# Layer parity in Γ–X and X<sub>x</sub>–X<sub>y</sub> mixing

An ideal (001) interface between GaAs and AlAs couples Γ to $X_z$, and $X_x$ to $X_y$. Both couplings change sign when the interface moves by one monolayer. The two interfaces of an AlAs layer of $M$ monolayers therefore add or subtract according to the parity of $M$. This page derives the rule, follows it into a biased superlattice, and finds the optical strength that an X-like state borrows from Γ.

## 1. Premises and conventions

- The growth axis is $z\parallel[001]$ and $a_0$ is the cubic lattice constant. One monolayer has thickness $a_0/2$.
- Both materials share one unstrained zinc-blende lattice. Interfaces are flat and lie on As planes.
- Spin is left out. The band-edge states considered are nondegenerate within their own valley.
- A state of valley $a$ is $\Psi_a=F_a(z)\,\varphi_a(\mathbf r)/\sqrt A$, where $A$ is the in-plane area, $F_a$ is a real normalised envelope, and $\varphi_a$ is a Bloch function with cell-averaged $|\varphi_a|^2=1$. The same $\varphi_a$ is used in both materials.
- Bloch functions obey $\varphi_{\mathbf k}(\mathbf r+\mathbf t)=e^{i\mathbf k\cdot\mathbf t}\varphi_{\mathbf k}(\mathbf r)$ for a lattice vector $\mathbf t$.
- Valleys are coupled by a real potential $h_1+h_2$. Each $h_i$ is confined to the neighbourhood of its interface $z_i$, is fixed by the local atomic arrangement, and has the in-plane lattice period.
- Envelopes vary slowly enough to be evaluated at $z_i$ in the interface integrals. The applied bias acts on the envelopes and adds no valley coupling of its own.

The X wavevectors are $2\pi/a_0$ along $x$, $y$ or $z$. For each of them $\mathbf k$ and $-\mathbf k$ differ by a reciprocal lattice vector. Time reversal then allows real Bloch functions at X, as it does at Γ.

## 2. Which valleys an interface can couple

Take two in-plane lattice vectors and one vector that climbs a monolayer:

$$\mathbf t_1=\tfrac{a_0}{2}(1,1,0),\quad \mathbf t_2=\tfrac{a_0}{2}(1,-1,0),\quad \boldsymbol\tau=\tfrac{a_0}{2}(1,0,1).$$

The Bloch condition gives these factors:

| State | $\mathbf t_1$ | $\mathbf t_2$ | $\boldsymbol\tau$ |
|---|---:|---:|---:|
| Γ | $+1$ | $+1$ | $+1$ |
| $X_z$ | $+1$ | $+1$ | $-1$ |
| $X_x$ | $-1$ | $-1$ | $-1$ |
| $X_y$ | $-1$ | $-1$ | $+1$ |

For valleys $a$ and $b$ put $P(\mathbf r)=\varphi_a(\mathbf r)\varphi_b(\mathbf r)$. Since $h_i$ is short-ranged and the envelopes are slow,

$$\langle\Psi_a|h_i|\Psi_b\rangle=F_a(z_i)F_b(z_i)\,K_i,\qquad K_i=\frac1A\int P(\mathbf r)\,h_i(\mathbf r)\,d^3r. \tag{1}$$

$K_i$ is an energy times a length. Equation (1) is the matrix element of $K_i\,\delta(z-z_i)$ between envelopes.

Shift the integration variable by $\mathbf t_1$. The potential $h_i$ is unchanged, while $P$ acquires the product of the two factors in the table. If that product is $-1$, then $K_i=-K_i=0$. This removes Γ–$X_x$, Γ–$X_y$, $X_z$–$X_x$ and $X_z$–$X_y$. The pairs Γ–$X_z$ and $X_x$–$X_y$ survive, because their products are $+1$ for both in-plane vectors.

For both surviving pairs the product under $\boldsymbol\tau$ is

$$P(\mathbf r+\boldsymbol\tau)=-P(\mathbf r). \tag{2}$$

Moving the same interface up by one monolayer replaces $h_i(\mathbf r)$ by $h_i(\mathbf r-\boldsymbol\tau)$. A change of variable in (1) and use of (2) give $K_i\to-K_i$.

## 3. Relating the two interfaces of a layer

Let AlAs fill $z_1<z<z_2$, with $z_2=z_1+Ma_0/2$ and GaAs outside. The lower interface has AlAs above it and the upper one has AlAs below it, so a translation alone cannot map one onto the other.

Let $R$ be the twofold rotation about an axis parallel to $x$ through an As atom on the plane $z_1$. Measured from that atom,

$$R:(x,y,z)\to(x,-y,-z).$$

The two upward bonds of the As atom point along $(1,1,1)$ and $(-1,-1,1)$. The rotation takes them to $(1,-1,-1)$ and $(-1,1,-1)$, the two downward bonds. Thus $R$ preserves the zinc-blende lattice and turns an interface with AlAs above into one with AlAs below. Following $R$ with $M$ translations $\boldsymbol\tau$ moves that interface to $z_2$. With $S\mathbf r=R\mathbf r+M\boldsymbol\tau$,

$$h_2(\mathbf r)=h_1(S^{-1}\mathbf r).$$

$R$ maps each of the four wavevectors to itself up to a reciprocal lattice vector. Each nondegenerate Bloch function is therefore multiplied by a number, which is $\pm1$ because $R^2=1$. Let $\eta=\pm1$ be the product of these numbers for the pair, so that $P(R\mathbf r)=\eta P(\mathbf r)$.

Substituting $\mathbf r=S\mathbf r'$ gives

$$K_2=\frac1A\int P(R\mathbf r'+M\boldsymbol\tau)\,h_1(\mathbf r')\,d^3r'=\eta(-1)^M K_1. \tag{3}$$

The sign $\eta$ follows from the symmetry of the Bloch functions about an As site. Let Γ be s-like there.

- If the X functions are s-like about As, every factor is $+1$ and $\eta=+1$ for both pairs.
- If each X function is p-like along its valley axis, $R$ reverses $p_z$ and $p_y$ but keeps $p_x$. Hence $\eta=-1$ for both pairs.

With the origin of $z$ on an As plane, the result can be written as an envelope operator:

$$H_{ab}=a_0Ut\sum_{i=1,2}\sigma_i\,e^{2\pi i z_i/a_0}\,\delta(z-z_i),\qquad \sigma_1=1,\ \sigma_2=\eta. \tag{4}$$

Here the $i$ multiplying $2\pi$ is the imaginary unit, and the subscript $i$ labels the interface. $U$ is an energy and $t$ a dimensionless strength, and the product $Ut$ is defined separately for each valley pair. Each $z_i$ is a multiple of $a_0/2$, so the exponential is $\pm1$.

## 4. The parity rule

Adding the two interface terms gives

$$V_{ab}=K_1\left[F_a(z_1)F_b(z_1)+\eta(-1)^M F_a(z_2)F_b(z_2)\right]. \tag{5}$$

If the structure is symmetric about the middle of the layer, the envelopes have definite parities. Let $p=\pm1$ be the product of the two parities. Then

$$V_{ab}=K_1F_a(z_1)F_b(z_1)\left[1+\eta p(-1)^M\right]. \tag{6}$$

For $\eta p(-1)^M=+1$ the coupling is twice that of one interface with the same envelopes. For $\eta p(-1)^M=-1$ it vanishes. Changing the parity of one envelope exchanges the roles of even and odd $M$.

### The X<sub>x</sub>–X<sub>y</sub> pair

The mirror $x\leftrightarrow y$ through an As atom preserves both interfaces and exchanges the two valleys. It also preserves a bias along $z$. Corresponding $X_x$ and $X_y$ states therefore have equal energies $E_0$ before coupling and equal envelopes up to sign. The signs are chosen equal. The $2\times2$ matrix with equal diagonal elements has eigenvalues

$$E_0\pm V_{xy},$$

with eigenstates $(X_x\pm X_y)/\sqrt2$. Without bias, in a structure symmetric about the middle of the layer, $p=+1$ in (6), and the splitting $2|V_{xy}|$ vanishes for $\eta(-1)^M=-1$.

## 5. What bias does to the Γ–X<sub>z</sub> rule

Bias makes the Γ amplitudes at the two interfaces unequal, so (6) must be replaced by (5). A model of one AlAs layer and its two neighbouring GaAs wells shows the change.

Well 1 touches $z_1$ and well 2 touches $z_2$. Their Γ orbitals are mirror images, taken as orthonormal, and each couples to X at its adjacent interface. The bias puts well 2 above well 1 by $\delta\ge0$, and tunnelling contributes $-J$ with $J>0$:

$$H_\Gamma=\begin{pmatrix}-\delta/2&-J\\-J&\delta/2\end{pmatrix},\qquad W=2\sqrt{(\delta/2)^2+J^2}. \tag{7}$$

Energies are measured from the mean of the two wells. Define $\theta$ by $\cos2\theta=\delta/W$ and $\sin2\theta=2J/W$. The lower state has energy $-W/2$ and amplitudes $(c_1,c_2)=(\cos\theta,\sin\theta)$. Its first row confirms this:

$$-\tfrac{\delta}{2}\cos\theta-J\sin\theta=-\tfrac W2(\cos2\theta\cos\theta+\sin2\theta\sin\theta)=-\tfrac W2\cos\theta.$$

The second row works in the same way:

$$-J\cos\theta+\tfrac{\delta}{2}\sin\theta=-\tfrac W2(\sin2\theta\cos\theta-\cos2\theta\sin\theta)=-\tfrac W2\sin\theta.$$

The model keeps the $X_z$ envelope at a definite parity $p_X$ within the AlAs layer. Let $v$ be the coupling of the well-1 orbital to X, with signs chosen so that $v>0$. By (3), the well-2 orbital couples with $sv$, where

$$s=\eta p_X(-1)^M. \tag{8}$$

The lower Γ state thus has coupling $V_s=v(c_1+sc_2)$. Squaring, and using $c_1^2+c_2^2=1$ and $2c_1c_2=\sin2\theta$, gives

$$V_s=v\sqrt{1+s\,\frac{2J}{W}}. \tag{9}$$

The positive root applies because $c_1\ge c_2\ge0$. At $\delta=0$, (9) gives $\sqrt2\,v$ for $s=+1$ and zero for $s=-1$. This is rule (6), since each well then has amplitude $1/\sqrt2$. As $\delta/J\to\infty$, both values tend to $v$: the Γ state sits in one well and meets one interface, so the parity dependence disappears.

The couplings for the two layer parities are furthest apart without bias and approach the single-interface value from opposite sides as the bias grows. The curves show $V_s/v$ from (9) against $\delta/J$ for $s=+1$ and $s=-1$, with $v$ and $J$ held fixed.

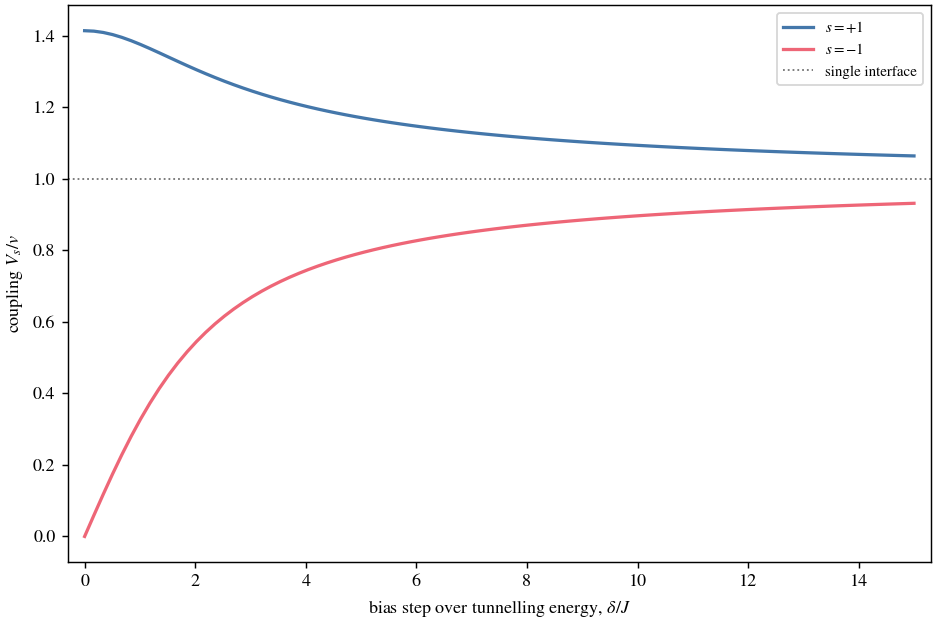

Since $(W-2J)(W+2J)=\delta^2$, the ratio of the couplings is

$$\frac{V_-}{V_+}=\sqrt{\frac{W-2J}{W+2J}}=\frac{\delta}{W+2J}. \tag{10}$$

## 6. Anticrossing and borrowed strength

Now keep the lower Γ state and the X state, with energies $E_\Gamma$ and $E_X$:

$$H=\begin{pmatrix}E_\Gamma&V\\V&E_X\end{pmatrix},\qquad \Delta=E_\Gamma-E_X,\qquad \Omega=2\sqrt{(\Delta/2)^2+V^2}.$$

The eigenvalues are $(E_\Gamma+E_X\pm\Omega)/2$. At $\Delta=0$ their separation is the anticrossing gap

$$G=2|V|. \tag{11}$$

For $\Delta>0$ the lower eigenstate is X-like. Let its Γ and X amplitudes be $\alpha$ and $\beta$. The first row of the eigenvalue equation gives

$$\frac{\Omega+\Delta}{2}\,\alpha=-V\beta.$$

With $V^2=\frac{\Omega-\Delta}{2}\,\frac{\Omega+\Delta}{2}$, the Γ weight is

$$w=\frac{\alpha^2}{\alpha^2+\beta^2}=\frac{V^2}{V^2+\left(\frac{\Omega+\Delta}{2}\right)^2}=\frac{1}{2}\left(1-\frac{\Delta}{\Omega}\right)=\frac{2V^2}{\Omega(\Omega+\Delta)}. \tag{12}$$

Take a hole state whose optical momentum matrix element is nonzero with this Γ state and zero with the unmixed X state. The squared matrix element of the X-like state is then $w$ times that of the unmixed Γ state. The oscillator strengths have the same ratio when the transition energy in their prefactor is held common. For $|V|/\Delta\to0$, $\Omega\to\Delta$ and

$$w\to\left(\frac{V}{E_\Gamma-E_X}\right)^2. \tag{13}$$

At resonance (13) diverges, whereas (12) gives $w=1/2$. Equation (12) is therefore the one to use near an anticrossing.

## 7. Numerical illustration

Consider a biased GaAs/AlAs superlattice represented by the three-state model of Section 5. For a layer with $s=+1$, the Γ–X anticrossing gap is given as $G_+=$ 1 meV. At the anticrossing the bias lowers the electron energy by $\delta=$ 12 meV from one well to the next. The tunnelling energy is an assumed model parameter, $J=$ 5 meV.

**Γ doublet.** Equation (7) gives $W=$ 15.6 meV. The lower Γ state, and the X level resonant with it, lie 7.81 meV below the mean energy of the two wells. The interference term in (9) is $2J/W=$ 0.640.

**Single-interface coupling.** From (11), $V_+=$ 0.500 meV. Equation (9) then gives $v=$ 0.390 meV.

**Opposite layer parity.** Change $M$ by one monolayer. For this comparison $v$, $J$, $\delta$, $p_X$ and the X level are assumed unchanged. Now $s=-1$, and (10) gives

$$\frac{V_-}{V_+}=\frac{\delta}{W+2J}.$$

The ratio is 0.468, so $V_-=$ 0.234 meV and the gap is $G_-=$ 0.468 meV. The bias has turned the vanishing coupling of the symmetric structure into a reduced one.

**Check with all three states.** In the basis (well 1, well 2, X) the matrix is

$$\begin{pmatrix}-\delta/2&-J&v\\-J&\delta/2&sv\\v&sv&-W/2\end{pmatrix}.$$

Its two lowest eigenvalues are separated by 1.00 meV for $s=+1$ and 0.468 meV for $s=-1$.

**Borrowed strength.** Keep the bias fixed and place the X level $\Delta=$ 5 meV below the lower Γ state. In the two-level model of Section 6:

| Layer parity | $V$ (meV) | $w$ from (12) | $(V/\Delta)^2$ |
|---|---:|---:|---:|
| $s=+1$ | 0.500 | 0.00971 | 0.0100 |
| $s=-1$ | 0.234 | 0.00218 | 0.00219 |

In this model, a change of one monolayer from $s=+1$ to $s=-1$ multiplies the anticrossing gap by 0.468 and the borrowed strength at this detuning by 0.224.